# The well-mixed limit of a finite laser melt

A melt of initial depth $d$ and uniform solute concentration $C_0$ freezes from its deepest point toward the surface. If $Vd/D\to0$ at fixed partition coefficient $k$, the solid left behind has the profile

$$C_S(x)=k\,C_0\left(1-\frac{x}{d}\right)^{k-1},\qquad 0\le x<d .$$

Here $x$ is the distance from the maximum melt depth toward the surface, $V$ is the interface velocity and $D$ is the diffusivity of the solute in the liquid. The comments below take the steps to this formula one at a time.

## Comment 1. On "a melt of depth $d$": the premises

The problem is one-dimensional. Time $t=0$ is the moment when the melt has its full depth and the interface starts back toward the surface. The premises are:

- The interface is planar and sits at $s=Vt$, with constant $V>0$. Freezing ends at $t=d/V$.
- Concentrations are numbers of solute atoms per volume. Solid and liquid have the same volume per atom, so a frozen layer is as thick as the liquid layer it replaces.
- The liquid starts with concentration $C_0>0$ everywhere. Solute moves in it by diffusion with constant $D$.
- Solute does not move in the solid, and none crosses the free surface.
- At the interface the solid takes up the concentration $kC_i$, where $C_i$ is the liquid concentration at the interface. The coefficient $k$ is constant, with $0<k<1$.

The last premise defines $k$ at the velocity $V$ of the moving interface. Solute trapping therefore enters through the value of $k$, and the derivation does not require that value to be the equilibrium one.

## Comment 2. On "rejected solute": the condition at the interface

Let $y$ be the position on the same axis as $x$, so that the liquid fills $s<y<d$ and has concentration $C(y,t)$. In a time $dt$ the interface sweeps over a liquid layer of thickness $V\,dt$, which holds $C_iV\,dt$ solute atoms per area. The new solid keeps $kC_iV\,dt$ of them. The difference has to leave by diffusion into the liquid:

$$-D\,\frac{\partial C}{\partial y}\bigg|_{y=s}=(1-k)\,V\,C_i .$$

The left side is the flux toward larger $y$. It is positive for $k<1$, so the concentration falls from the interface toward the surface.

A steady profile in an unbounded melt tests the sign and the factor. The function

$$C=C_0+\left(\frac{C_0}{k}-C_0\right)e^{-V(y-Vt)/D}$$

solves the diffusion equation and satisfies the interface condition. Its interface value is $C_0/k$, so the solid receives $C_0$, as a steady state requires.

In the finite melt the full problem is

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial y^2},\qquad \frac{\partial C}{\partial y}\bigg|_{y=d}=0,\qquad C(y,0)=C_0,$$

together with the interface condition.

## Comment 3. On "solute is conserved": a balance that needs no mixing

Let $\ell=d-s$ be the thickness of the remaining liquid, and let

$$M=\int_s^d C\,dy=\ell\,\bar C$$

be its solute content per area, with mean concentration $\bar C$. The lower limit of the integral moves, so its derivative has two parts:

$$\frac{dM}{dt}=-VC_i+\int_s^dD\frac{\partial^2C}{\partial y^2}\,dy=-VC_i-D\frac{\partial C}{\partial y}\bigg|_{y=s}.$$

The surface term has dropped out because the flux vanishes there. Insertion of the interface condition gives

$$\frac{dM}{dt}=-VC_i+(1-k)VC_i=-kVC_i .$$

Since $d\ell/dt=-V$, this becomes

$$\frac{dM}{d\ell}=k\,C_i .$$

This equation holds for any value of $D$. It contains two unknowns, $M$ and $C_i$, and mixing supplies the missing relation between them.

## Comment 4. On "the liquid is homogeneous": integrating the balance

If the liquid is homogeneous, then $C_i=\bar C=M/\ell$, and the balance closes:

$$\frac{dM}{d\ell}=k\,\frac{M}{\ell}.$$

Separation of variables, with $M=C_0d$ at $\ell=d$, gives

$$\ln\frac{M}{C_0d}=-k\int_\ell^d\frac{d\ell'}{\ell'}=k\ln\frac{\ell}{d},\qquad M=C_0d\left(\frac{\ell}{d}\right)^{k}.$$

The liquid concentration is $M/\ell=C_0(\ell/d)^{k-1}$. The solid that forms at $x$ does so when $\ell=d-x$, and it takes up $k$ times this concentration. That is the stated profile.

The exponent changes from $k$ to $k-1$ in the division by $\ell$. The solute content of the liquid falls as $\ell^{k}$, while its concentration rises as $\ell^{k-1}$, because the volume shrinks faster than the content. The same fact in differential form follows from $M=\ell\bar C$:

$$\ell\,\frac{d\bar C}{d\ell}=-(1-k)\,\bar C .$$

## Comment 5. On "diffusion homogenises": the gradient has a bound

A homogeneous liquid has no gradient, yet the interface condition demands one. The two statements agree in the limit if the gradient changes $C$ by a vanishing fraction across the melt. This can be proved from the premises. Write

$$\beta=\frac{(1-k)V}{D},$$

so that the interface condition reads $\partial C/\partial y=-\beta C$ at $y=s$.

The tool is the maximum principle. A bounded solution of the diffusion equation lies between the least and the greatest of its initial and boundary values. If it attains its minimum at an interior point, it was constant at all earlier times. A bounded jump of the data at the corner $y=0$, $t=0$ does not alter the bounds.

**The concentration stays at or above $C_0$.** Continue $C$ as an even function about $y=d$. Since the flux vanishes at the surface, the continuation solves the diffusion equation there too, and surface points become interior points. Take any level $c$ with $0<c<C_0$ and suppose that $C$ first reaches it at a time $t_1$ before freezing ends. Then $c$ is the minimum of $C$ up to $t_1$.

- If this minimum lies at an interior point, $C$ equalled $c$ at all earlier times, against the initial value $C_0$.
- If it lies at the interface, $C$ cannot fall from there into the liquid, so $\partial C/\partial y\ge0$. The interface condition gives $\partial C/\partial y=-\beta c<0$, a contradiction. The mirrored interface is excluded in the same way.

No level below $C_0$ is reached, hence $C\ge C_0>0$.

**The concentration does not rise toward the surface.** The derivative $\partial C/\partial y$ also solves the diffusion equation. It is zero initially, zero at the surface and equal to $-\beta C_i<0$ at the interface. By the maximum principle, $\partial C/\partial y\le0$ throughout the liquid.

**The relative slope is at most $\beta$.** The combination

$$g=\frac{\partial C}{\partial y}+\beta C$$

solves the diffusion equation as well, because $\beta$ is constant. It is $\beta C_0>0$ initially, $\beta C>0$ at the surface and zero at the interface. Hence $g\ge0$. Together,

$$0\le-\frac{\partial\ln C}{\partial y}\le\frac{(1-k)V}{D}.$$

Integration across the liquid shows that $C_i$ is at most $e^{\beta\ell}$ times the surface concentration. The mean $\bar C$ lies between these two values, so the ratio $r=C_i/\bar C$ obeys

$$1\le r\le e^{\beta\ell}.$$

The bound on $r$ tightens as the melt gets thinner. Since $\ell\le d$, smallness of $Vd/D$ at the start covers the whole of freezing.

## Comment 6. On "$Vd/D$ much less than 1": from the liquid to the solid profile

A small error in $C_i$ could still accumulate in $M$ while the interface moves. The balance of Comment 3 settles this point. With $C_i=rM/\ell$ it reads $d\ln M/d\ell=kr/\ell$, and its integral is

$$M=C_0d\left(\frac{\ell}{d}\right)^{k}e^{-kE},\qquad E=\int_\ell^d\frac{r-1}{\ell'}\,d\ell' .$$

The integrand looks dangerous at small $\ell'$, but $r-1$ vanishes there at least as fast as $e^{\beta\ell'}-1$. Set $z=\beta\ell'$ and

$$a=\beta d=(1-k)\frac{Vd}{D}.$$

For $z>0$ the mean value theorem gives $(e^z-1)/z\le e^z$, so

$$0\le E\le\int_0^a\frac{e^z-1}{z}\,dz\le e^a-1 .$$

The solid concentration is $kC_i=krM/\ell$. Its ratio $\rho$ to the well-mixed formula is therefore $\rho=r\,e^{-kE}$, and

$$\exp\!\left[-k\left(e^a-1\right)\right]\le\rho(x)\le\exp\!\left[a\left(1-\frac{x}{d}\right)\right].$$

Both ends tend to 1 as $a\to0$, and the lower end and the largest upper end, $e^a$, do not depend on $x$. The relative error thus vanishes uniformly over $0\le x<d$. This proves the limit under the premises of Comment 1.

The parameter $Vd/D$ is also a ratio of two times, the diffusion time $d^2/D$ divided by the freezing time $d/V$.

## Comment 7. On the singularity at $x=d$: the solute count stays finite

For $k<1$ the formula grows without limit as $x\to d$. The solute frozen up to $x$ is nevertheless

$$\int_0^xC_S\,dx'=C_0d\left[1-\left(1-\frac{x}{d}\right)^{k}\right],$$

which tends to $C_0d$, the initial content of the melt. The singularity is integrable because $k>0$.

Two consequences follow directly. The last liquid layer of thickness $\ell$ still holds the fraction $(\ell/d)^k$ of all solute, and for small $k$ this fraction stays near 1 down to thin layers. The solid concentration passes through $C_0$ where $k(\ell/d)^{k-1}=1$, that is, at

$$\ell=d\,k^{1/(1-k)} .$$

Solid formed earlier holds less than $C_0$, and solid formed later holds more.

## Comment 8. On the direction of $x$: reading a depth profile

A depth profile counts depth $h$ from the surface, so $h=d-x$ and

$$C_S=k\,C_0\left(\frac{h}{d}\right)^{k-1},\qquad\frac{d\ln C_S}{d\ln h}=k-1 .$$

On doubly logarithmic axes the well-mixed profile is a straight line of slope $k-1$. Its value at $h=d$ is $kC_0$. Slope and end value together determine $k$ and $C_0$. If $x$ were inserted for $h$, the pile-up would appear at the wrong end of the melt.

## Comment 9. On numbers: a model Ge:Sb melt

Take a Ge:Sb melt of depth 50 nm that regrows at 0.02 m/s, with an initial Sb concentration of 10¹⁹ cm$^{-3}$. The model uses an assumed partition coefficient $k=$ 0.02 at this velocity and an assumed liquid diffusivity $D=$ 10⁻⁴ cm$^2$/s. Both are assumed to be independent of concentration up to an assumed limit of 10²¹ cm$^{-3}$ in the liquid. The results belong to this model.

**Is the melt well mixed?** The freezing time is $d/V=$ 2.50 µs and the diffusion time is $d^2/D=$ 0.250 µs. Their ratio gives $Vd/D=$ 0.100, and $a=$ 0.0980. By Comment 6, the solid profile of the diffusion model lies at most 0.206 % below the well-mixed formula. It lies above the formula by at most the percentage in the last column of the table.

**The profile.** The first solid to form has $C_S(0)=kC_0=$ 2.00 × 10¹⁷ cm$^{-3}$. The well-mixed formula gives:

| $x$ (nm) | liquid left (nm) | $C_S$ (cm$^{-3}$) | liquid concentration (cm$^{-3}$) | solute still in liquid (%) | upper bound on excess (%) |
|---|---|---|---|---|---|
| 0 | 50 | 2.00 × 10¹⁷ | 10¹⁹ | 100 | 10.3 |
| 25 | 25 | 3.94 × 10¹⁷ | 1.97 × 10¹⁹ | 98.6 | 5.02 |
| 40 | 10 | 9.68 × 10¹⁷ | 4.84 × 10¹⁹ | 96.8 | 1.98 |
| 45 | 5 | 1.91 × 10¹⁸ | 9.55 × 10¹⁹ | 95.5 | 0.985 |
| 49 | 1 | 9.25 × 10¹⁸ | 4.62 × 10²⁰ | 92.5 | 0.196 |

Even with the largest upper factor $e^a$ applied to the last row, the liquid stays below the assumed concentration limit. The premise of constant $k$ and $D$ is therefore met at every depth listed.

**Where the solute goes.** The melt starts with $C_0d=$ 5.00 × 10¹³ Sb atoms per cm$^2$. When 1 nm of liquid is left, the formula still places 4.62 × 10¹³ of them per cm$^2$ in that liquid. If the same $k$ and $D$ continue to apply, $C_S$ reaches $C_0$ at a depth of 0.923 nm below the surface, and the liquid reaches the assumed limit when 0.455 nm is left. In this model the regrown layer is depleted of Sb over most of its thickness, and most of the Sb is carried to the surface.

The solid concentration rises toward the surface along a straight line, and for larger $k$ the line is flatter and crosses $C_0$ at a greater depth. Plotted is the well-mixed formula against the depth $h$ for the model value $k=$ 0.02 and two larger values, with $d=$ 50 nm and $C_0=$ 10¹⁹ cm$^{-3}$ held fixed.

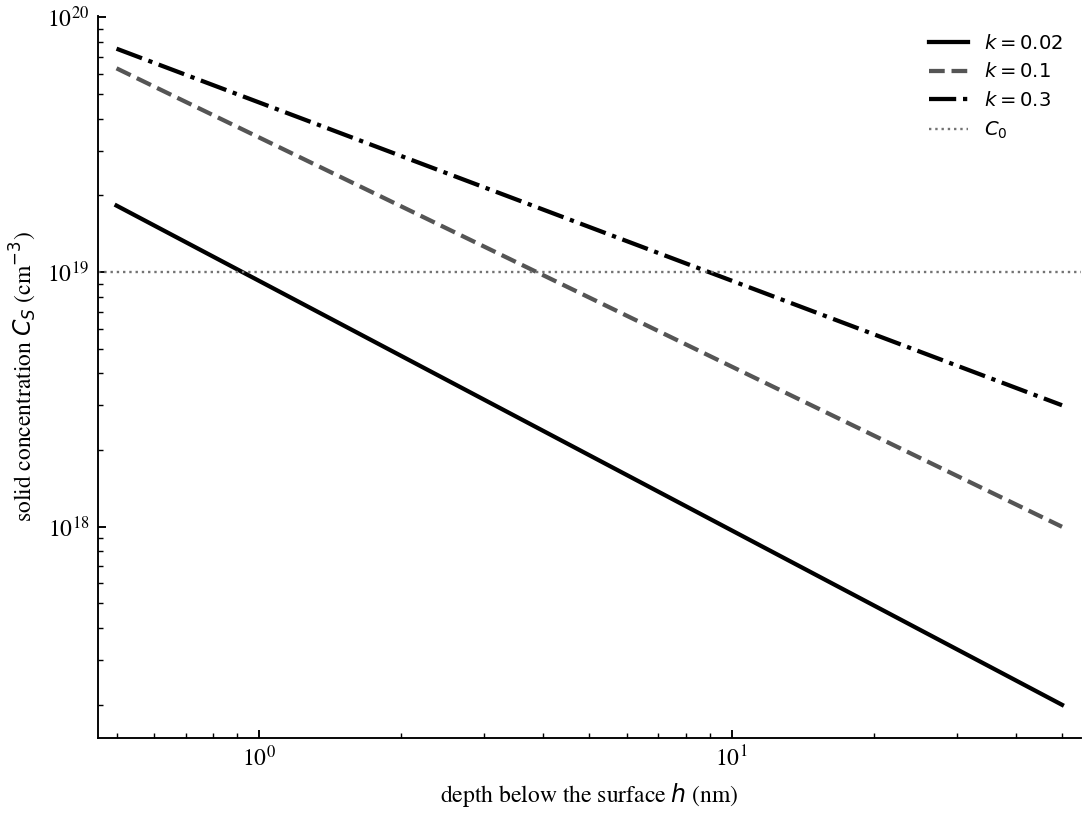

